# Hubbard $U$ from the positions of the energy minima

We determined an unknown Hubbard $U$ from the energy of a cation displaced by $u$ between two anions. The energy comes from a three-level model: one cation d orbital between two filled anion p orbitals, at fixed cell. With all other parameters known, the minima of the black curve in Fig. 1a suffice. Carried down to the green arch in Fig. 1b, their position gives $U = 0.20 \pm 0.02$ eV, where the uncertainty corresponds to a reading error of 0.005 Å. The arch flattens towards its top, so the same reading error would cost less in $U$ for wells closer to the centre. Above the arch the only minimum is at $u=0$, and its position sets only a lower bound on $U$.

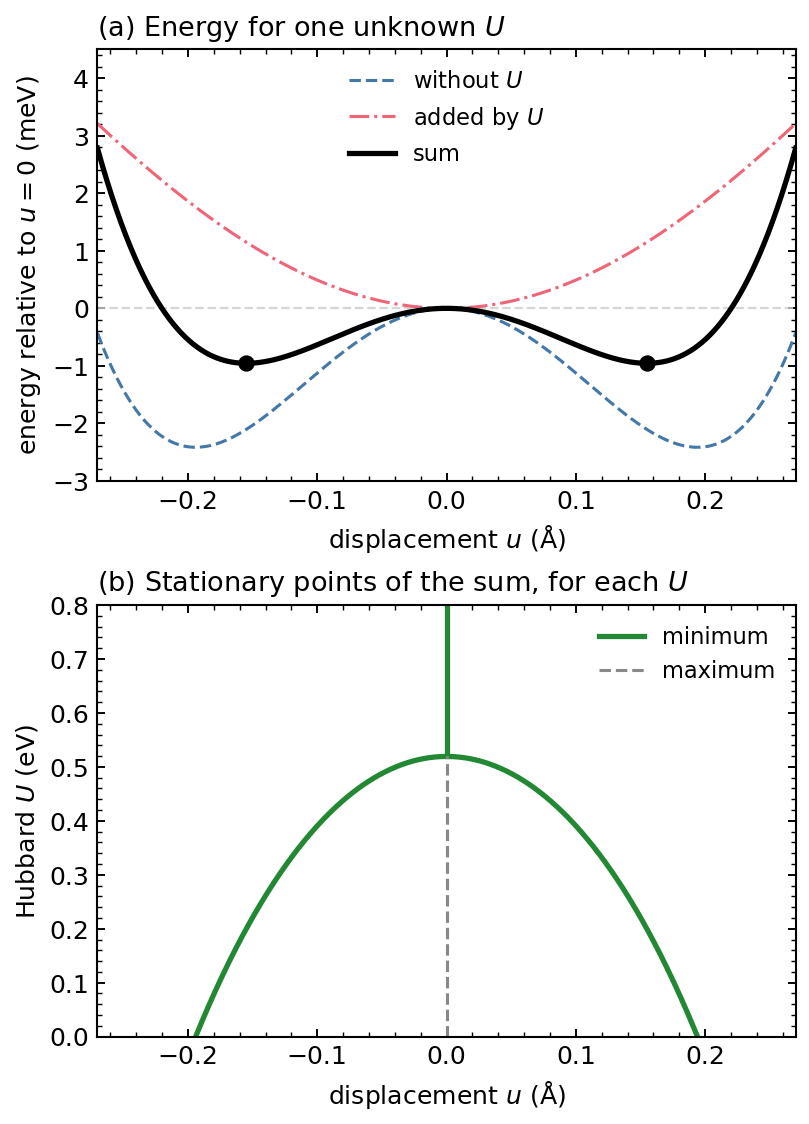

**Figure 1. Finding $U$ from a double well.** (a) Energy relative to the centred cation for one unknown $U$ (black; dots mark the minima), the energy without $U$ (blue, dashed) and their difference (salmon, dash-dotted). (b) Displacements at which the total energy is stationary, for each $U$: minima (green) and maxima (grey, dashed). Model parameters: p–d separation 3 eV, hopping magnitudes $t(1\pm\alpha u)$ with $t=1$ eV and $\alpha=2$ Å$^{-1}$, and spring constant $K_0=7.5$ eV/Å$^2$ for all other forces. The parameters are round numbers and do not represent a particular material.

The energy scale gives a consistent value. The Hubbard term is $Un(1-n)$, where $n$ is the d occupation per spin, and $n(1-n)$ equals the squared p–d bond order. Displacement strengthens this bonding, so $U$ penalizes it and draws the wells inward. Without $U$, the model gives an increase in $n(1-n)$ of 0.0057 between the centre and the position of the black minima. To first order, the energy added by $U$ is $U$ times this increase. Dividing the height of the salmon curve directly above either dot by 0.0057 returns the same $U$ within reading precision.

The result depends strongly on the spring constant, because the salmon curve is nearly parabolic over the range drawn and a stiffer spring would add almost the same shape. With $U=0$, raising $K_0$ by only 1.2%, to 7.59 eV/Å$^2$, would put the minima at the same displacement and make them 1.0 meV deep, close to the depth of the black wells. The double well therefore identifies $U$ only if $K_0$ is known independently to much better than 1%.